Anomalous-moment and recoil correction to the hydrogenic doublet

A hydrogenic ion is one electron, of mass m, bound to a nucleus of mass M and charge Ze. The coupling between the electron's spin and the orbital motion splits each level of orbital quantum number ℓ ≥ 1 into a doublet, with total angular momentum quantum numbers j = ℓ + 1/2 and j = ℓ − 1/2. We derive the interval of this doublet for a spinless nucleus, including two effects: the anomalous magnetic moment of the electron, and the motion (recoil) of the nucleus. To first order they multiply the interval by 1 + α/π − m/M, where α is the fine-structure constant.

1. Premises and conventions

We use SI units. Bold letters are vectors, and r is the length of 𝐫. The elementary charge e is positive, so the electron has charge −e. With α = e²/(4πε₀ħc), the strength of the Coulomb attraction is

κ = Ze²/(4πε₀) = Zαħc.   (1)

The orbital angular momentum 𝐋 and the spin 𝐒 carry the unit of ħ. Angle brackets ⟨ ⟩ denote an expectation value. The derivation rests on five premises.

P1. The electron and the nucleus are point particles, and there is no external field. The nucleus has no spin and no magnetic moment. We work in the inertial frame in which the total momentum is zero, called the centre-of-mass frame.

P2. The electron has spin 1/2 and the magnetic moment −(1 + a)(e/m)𝐒. Its g factor is therefore g = 2(1 + a), and the number a is called the anomaly.

P3. Radiative effects enter through a alone. We carry a ≥ 0 as a free parameter and then insert Schwinger's value, a = α/(2π), which is the result of quantum electrodynamics at first order in α.

P4. The motion is slow, Zα ≪ 1. At fixed κ and a, we keep the terms of the Hamiltonian through order 1/c², and we treat those of order 1/c² in first-order perturbation theory.

P5. The spin-dependent part of the Hamiltonian is the operator whose Heisenberg equation reproduces the classical precession of the spin.

2. The orbital motion

Let 𝐫 point from the nucleus to the electron. In the centre-of-mass frame the electron has momentum 𝐩 and the nucleus has momentum −𝐩. At lowest order their velocities are

𝐯ₑ = 𝐩/m,   𝐯ₙ = −𝐩/M.   (2)

The two kinetic energies add up to p²/(2m) + p²/(2M) = p²/(2μ), which defines the reduced mass μ. With the mass ratio x = m/M,

1/μ = 1/m + 1/M,   μ = m/(1 + x).   (3)

The unperturbed Hamiltonian is then

H₀ = p²/(2μ) − κ/r.   (4)

Because the two momenta are opposite, the orbital angular momenta of the two particles add up to 𝐋 = 𝐫 × 𝐩. By (2) and (3), the relative velocity is 𝐯ₑ − 𝐯ₙ = 𝐩/μ.

The bound states of (4) are the Coulomb states with principal quantum number n and ℓ = 0, 1, …, n − 1. Their energies and their length scale b are

Eₙ = −μκ²/(2ħ²n²),   b = ħ²/(μκ) = ħ/(Zαμc).   (5)

Since b is proportional to 1/μ, a nucleus of finite mass makes the distance between the two particles larger, by the factor 1 + x, than a fixed nucleus does.

3. The magnetic field acting on the spin

At the position of the electron, the nucleus produces the Coulomb field

𝐄 = Ze 𝐫/(4πε₀r³).   (6)

A slowly moving charge is also a current. By the Biot–Savart law for a point charge, the nucleus produces at the same place the magnetic field

𝐁 = 𝐯ₙ × 𝐄/c².   (7)

The torque on the spin is set by the magnetic field 𝐁′ in the frame in which the electron is momentarily at rest. To first order in the velocity, the Lorentz transformation of the fields gives

𝐁′ = 𝐁 − 𝐯ₑ × 𝐄/c².   (8)

Both terms of (8) already contain 1/c². Relativistic corrections to the velocities (2) or to the field (6) would therefore change 𝐁′ at order 1/c⁴, and P4 drops them. The same holds for the difference between the electron's proper time and the time of the centre-of-mass frame.

Insert (7) into (8) and reverse the order of the cross product, which changes its sign:

𝐁′ = (𝐯ₙ − 𝐯ₑ) × 𝐄/c² = 𝐄 × (𝐯ₑ − 𝐯ₙ)/c².

The relative velocity is 𝐩/μ, the field 𝐄 points along 𝐫, and 𝐫 × 𝐩 = 𝐋. Multiplying by e and using (1), we obtain

e𝐁′ = κ𝐋/(μc²r³).   (9)

The torque is the cross product of the magnetic moment with 𝐁′. By P2, the spin obeys in the rest frame

d𝐒/dt = −(1 + a)(e/m) 𝐒 × 𝐁′ = (1 + a)(e/m) 𝐁′ × 𝐒.

An equation of the form d𝐒/dt = 𝛀 × 𝐒 describes a rotation of 𝐒 with angular velocity 𝛀. The magnetic torque thus makes the spin precess with

𝛀_mag = (1 + a)κ𝐋/(mμc²r³).   (10)

The mass m in the denominator comes from the magnetic moment, and the mass μ comes from the relative velocity.

4. The Thomas precession

The rest frame of the electron changes from moment to moment, because the electron is accelerated. Two successive Lorentz boosts in different directions are equivalent to one boost and a rotation, so the axes of the successive rest frames turn relative to the centre-of-mass frame. Thomas's theorem gives the angular velocity of this turning. For a speed small compared with c it is

𝛀_T = (d𝐯ₑ/dt) × 𝐯ₑ/(2c²),   (11)

where velocity and acceleration are measured in the inertial frame. This rotation adds to the precession caused by the torque.

Newton's law for the electron in the field (6) gives d𝐯ₑ/dt = −κ𝐫/(mr³), and (2) gives 𝐯ₑ = 𝐩/m. Hence

𝛀_T = −κ𝐋/(2m²c²r³).   (12)

Equation (12) does not contain a, since (11) is kinematic and does not involve the magnetic moment. It does not contain M either, since (11) involves the electron's own velocity and acceleration, each of which brings a factor 1/m. The anomaly and the recoil thus change the coefficient of (10) and leave that of (12) as it is.

5. The spin–orbit Hamiltonian

The total angular velocity of the spin is 𝛀 = 𝛀_mag + 𝛀_T. To turn it into a Hamiltonian, note that any operator on a spin 1/2 is a combination of the unit matrix and the three components of 𝐒. The spin-dependent part of the Hamiltonian therefore has the form 𝐖·𝐒, with a vector 𝐖 that does not act on the spin. The commutation rule [S₁, S₂] = iħS₃ and its cyclic permutations give the Heisenberg equation

d𝐒/dt = (i/ħ)[𝐖·𝐒, 𝐒] = 𝐖 × 𝐒.

By P5, 𝐖 equals 𝛀. The operator 𝐋 commutes with every function of r, so the order of the factors in (10) and (12) does not matter. Adding the two, we have

H_so = κC 𝐋·𝐒/(c²r³),   C = (1 + a)/(mμ) − 1/(2m²).   (13)

Now substitute 1/μ = 1/m + 1/M. The first term of C becomes (1 + a)/m² + (1 + a)/(mM), and (1 + a) − 1/2 = (1 + 2a)/2. Therefore

C = (1 + 2a)/(2m²) + (1 + a)/(mM).   (14)

In units with ħ = c = 1, where κ = Zα, this reads

H_so = Zα [(1 + 2a)/(2m²) + (1 + a)/(mM)] 𝐋·𝐒/r³.

The first term in the bracket is the coupling of the spin to the electron's own motion, with the Thomas precession included. The anomaly appears there as 2a because the Thomas term removes half of the normal part and none of the anomalous part. The second term is the coupling of the spin to the magnetic field (7) of the moving nucleus. It is proportional to the full magnetic moment, and so to 1 + a.

6. The angular factor

At order 1/c² the Hamiltonian also has a part H₁ that does not act on the spin, which includes the relativistic correction to the kinetic energy. By P1 no direction in space is singled out, so H₁ is unchanged by rotations and commutes with 𝐋. Among the states of given n and ℓ it therefore acts as a multiple of the unit matrix. It shifts both members of the doublet by the same amount and cancels from their difference.

For H_so we introduce the total angular momentum 𝐉 = 𝐋 + 𝐒. Both H₁ and H_so commute with 𝐋², 𝐉² and J₃. Within a shell of given n, the perturbation is therefore diagonal in the states labelled by ℓ, j and the eigenvalue of J₃. By degenerate perturbation theory, the first-order shifts are the expectation values in these states.

Squaring 𝐉 = 𝐋 + 𝐒 gives 𝐋·𝐒 = (𝐉² − 𝐋² − 𝐒²)/2, so that

⟨𝐋·𝐒⟩ = (ħ²/2)[j(j + 1) − ℓ(ℓ + 1) − 3/4].

For the two members of the doublet this is

⟨𝐋·𝐒⟩ = ℓħ²/2   for j = ℓ + 1/2,
⟨𝐋·𝐒⟩ = −(ℓ + 1)ħ²/2   for j = ℓ − 1/2.   (15)

The difference of the two values is (ℓ + 1/2)ħ². Both states have the same radial function, because H₀ does not contain the spin. We define the interval ΔE as the energy of j = ℓ + 1/2 minus the energy of j = ℓ − 1/2. Then (13) and (15) give

ΔE = (κCħ²/c²)(ℓ + 1/2)⟨r⁻³⟩.   (16)

Every factor is positive, so the member with the larger j lies higher.

7. The radial factor

Write the radial wave function as u(r)/r, with u real and ∫u² dr = 1; integrals run from 0 to ∞. With a prime for d/dr, the radial equation of (4) is

−(ħ²/(2μ))u″ + Uu = Eₙu,   U = ħ²ℓ(ℓ + 1)/(2μr²) − κ/r.   (17)

We obtain ⟨r⁻³⟩ in two steps, the first of which gives ⟨r⁻²⟩. In (17), ℓ can be treated as a continuous positive parameter. The eigenvalues keep the form (5), with n = ν + ℓ + 1, where the whole number ν counts the radial nodes. The Hellmann–Feynman theorem states that, for a normalized eigenstate, the derivative of the eigenvalue with respect to a parameter equals the expectation value of the derivative of the Hamiltonian. Differentiating with respect to ℓ at fixed ν gives

μκ²/(ħ²n³) = [ħ²(2ℓ + 1)/(2μ)]⟨r⁻²⟩.

With b from (5), this becomes

⟨r⁻²⟩ = 1/[b²n³(ℓ + 1/2)].   (18)

The second step relates ⟨r⁻³⟩ to ⟨r⁻²⟩. Multiply (17) by 2u′ and rearrange:

(ħ²/(2μ))(u′²)′ = (U − Eₙ)(u²)′.

Integrate both sides over r, the right side by parts. At infinity u decays exponentially. Near the origin u is proportional to r^(ℓ+1), so u′² and Uu² are proportional to r^(2ℓ) and vanish there for ℓ ≥ 1. All boundary terms drop out, and what remains is ∫U′u² dr = 0: the mean radial force is zero. Differentiating U in (17) turns this condition into

−[ħ²ℓ(ℓ + 1)/μ]⟨r⁻³⟩ + κ⟨r⁻²⟩ = 0.

Thus ⟨r⁻³⟩ = ⟨r⁻²⟩/[bℓ(ℓ + 1)], and with (18),

⟨r⁻³⟩ = 1/[b³n³ℓ(ℓ + 1/2)(ℓ + 1)].   (19)

Because b is proportional to 1/μ, the mean ⟨r⁻³⟩ is proportional to μ³.

The 3d state, with n = 3 and ℓ = 2, provides a direct check. Its radial function u is proportional to r³exp(−r/(3b)). The integral ∫rᵏexp(−λr) dr = k!/λ^(k+1), with λ = 2/(3b), gives

⟨r⁻³⟩ = (3!/6!)[2/(3b)]³ = 1/(405 b³),

which is also the value of (19).

8. The interval

Insert (19) into (16). The factor ℓ + 1/2 cancels, and (1) and (5) give κħ²/(c²b³) = (Zα)⁴μ³c². The interval is

ΔE = (Zα)⁴μ³c²C/[n³ℓ(ℓ + 1)].   (20)

As a reference we take a fixed nucleus and an electron with g = 2, that is, x = 0 and a = 0. Then μ = m and C = 1/(2m²), and (20) reduces to

ΔE₀ = (Zα)⁴mc²/[2n³ℓ(ℓ + 1)].   (21)

Write ΔE = ΔE₀F. Dividing (20) by (21) gives F = (μ/m)³ · 2m²C. By (3) the first factor is 1/(1 + x)³, and by (14) the second is 1 + 2a + 2(1 + a)x. Hence

F = [1 + 2a + 2(1 + a)x]/(1 + x)³.

The terms of the numerator that contain a add up to 2a(1 + x), so

F = (1 + 2x)/(1 + x)³ + 2a/(1 + x)².   (22)

No expansion in a or x has been made up to this point. Equations (21) and (22) hold under P1 to P5 for every n and every ℓ from 1 to n − 1. The factor F contains neither n nor ℓ, so all doublets of one ion are scaled alike and the ratios of their intervals are those given by (21).

9. The first-order factor

For small x we have 1/(1 + x)³ = 1 − 3x + …, and the numerator of F is 1 + 2a + 2x + 2ax. Keeping the terms linear in a or x,

F ≈ 1 + 2a + 2x − 3x = 1 + 2a − x.

With Schwinger's value from P3, 2a = α/π, and we arrive at the result

ΔE ≈ ΔE₀(1 + α/π − m/M).   (23)

The recoil term is the sum of two contributions of opposite sign. The larger distance between the particles lowers ⟨r⁻³⟩ and contributes −3m/M. The magnetic field of the moving nucleus strengthens the coupling and contributes +2m/M.

The step from (22) to (23) leaves a remainder R = F − (1 + 2a − x), which can be written in closed form. Since (1 − x)(1 + x)³ = 1 + 2x − 2x³ − x⁴, the first term of (22) exceeds 1 − x by x³(2 + x)/(1 + x)³. Since (1 + x)² − 1 = x(2 + x), the second term falls short of 2a by 2ax(2 + x)/(1 + x)². Therefore

R = x³(2 + x)/(1 + x)³ − 2ax(2 + x)/(1 + x)².   (24)

For x ≥ 0, neither (2 + x)/(1 + x)² nor (2 + x)/(1 + x)³ exceeds 2. This gives the bound

|R| ≤ 4ax + 2x³.   (25)

The dependence on the nuclear mass follows from differentiating (22):

dF/dx = −(1 + 4x)/(1 + x)⁴ − 4a/(1 + x)³.

This is negative, so of two spinless nuclei with the same charge the heavier has the larger interval. At M = 1 amu and a = α/(2π), equation (22) gives F − 1 = 0.00177, which is positive. For this and every larger mass, the anomaly outweighs the recoil and the doublet is wider than ΔE₀.

10. Comparison with the Dirac levels

The reference value (21) can be checked independently. For an electron with a = 0 and a fixed point nucleus with Zα < 1, the Dirac equation has the bound-state energies, rest energy included,

E_D = mc²[1 + (Zα)²/N²]^(−1/2),   N = n − k + √(k² − (Zα)²),   (26)

where k = j + 1/2. For the 3d doublet n = 3, and k is 3 for the upper member and 2 for the lower. Put t = (Zα/3)². Squaring (26) gives (E_D/mc²)² = 1 − 9t/(N² + 9t), and so

k = 3:   (E_D/mc²)² = 1 − t,
k = 2:   (E_D/mc²)² = 1 − 9t/[5 + 2√(4 − 9t)] = 1 − t − t²/2 − 17t³/32 − ….

Taking square roots with the binomial series,

k = 3:   E_D/mc² = 1 − t/2 − t²/8 − t³/16 − …,
k = 2:   E_D/mc² = 1 − t/2 − 3t²/8 − 29t³/64 − ….

The difference of the two energies is

ΔE_D = (mc²t²/4)(1 + 25t/16 + …).   (27)

For n = 3 and ℓ = 2, equation (21) equals mc²t²/4, the leading term of (27). This agreement checks the sign and size of the Thomas term, without which (21) would be twice as large. The excess δ = ΔE_D − ΔE₀ begins with (25t/16)ΔE₀. It is of order (Zα)⁶mc², lies beyond the order kept in P4, and is not contained in F.

11. Numerical illustration: the 3d interval of O⁷⁺

The ion O⁷⁺ has one electron and Z = 8. We treat its nucleus as a spinless point charge of given mass M = 15.99 amu. The doublet has n = 3 and ℓ = 2, with j = 5/2 above j = 3/2. By (15), the values of ⟨𝐋·𝐒⟩ are ħ² and −3ħ²/2.

The small parameters are

Zα = 0.05838,   α/π = 0.002323,   x = m/M = 3.431 × 10⁻⁵.

The length scale (5) is b = 0.00661 nm. The denominator in (21) is 2n³ℓ(ℓ + 1) = 324, and the reference interval is ΔE₀ = 18.3188 meV. The table lists the terms of (23), each as an energy and as a frequency, the energy divided by Planck's constant h.

Term | Energy (meV) | Frequency (GHz)
Reference interval, ΔE₀ | 18.3188 | 4429.46
Anomaly, (α/π)ΔE₀ | 0.0426 | 10.29
Recoil through ⟨r⁻³⟩, −3xΔE₀ | -0.0019 | -0.46
Recoil through the nuclear current, 2xΔE₀ | 0.0013 | 0.30
Sum, equation (23) | 18.3607 | 4439.60

The anomaly widens the doublet by 10.3 GHz, and the net recoil narrows it by 0.152 GHz. The ratio of the two effects is 67.7. Together they give the factor

1 + α/π − m/M = 1.002289.

The remainder (24) is R = −1.59 × 10⁻⁷. Its magnitude is less than a hundredth of the recoil term x, so the first-order form (23) resolves both corrections contained in (22).

From (26), the Dirac excess for this ion is δ = 0.0108 meV, or 2.62 GHz. It is smaller than the anomaly term and larger than the net recoil term, so it has to be included in any total that is meant to show the recoil. The interval of the model at order (Zα)⁴, with anomaly and recoil, is 18.361 meV. Adding δ, without its products with a and x, gives a 3d interval of 18.372 meV, or 4442.2 GHz.

The plot below shows the magnitudes of the three corrections to the 3d interval, in units of ΔE₀, as functions of Z, for a spinless nucleus of mass M = 2Z amu and with δ represented by its leading term (25t/16)ΔE₀. The anomaly term is constant, the net recoil falls as 1/Z, and the Dirac excess grows as Z². The excess overtakes the recoil near Z = 3.1 and the anomaly near Z = 16, and O⁷⁺ lies between these two crossings.

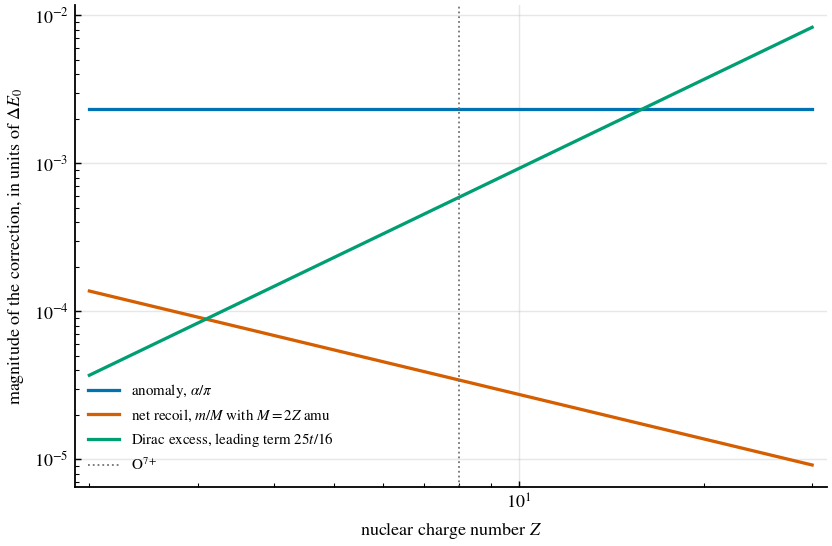

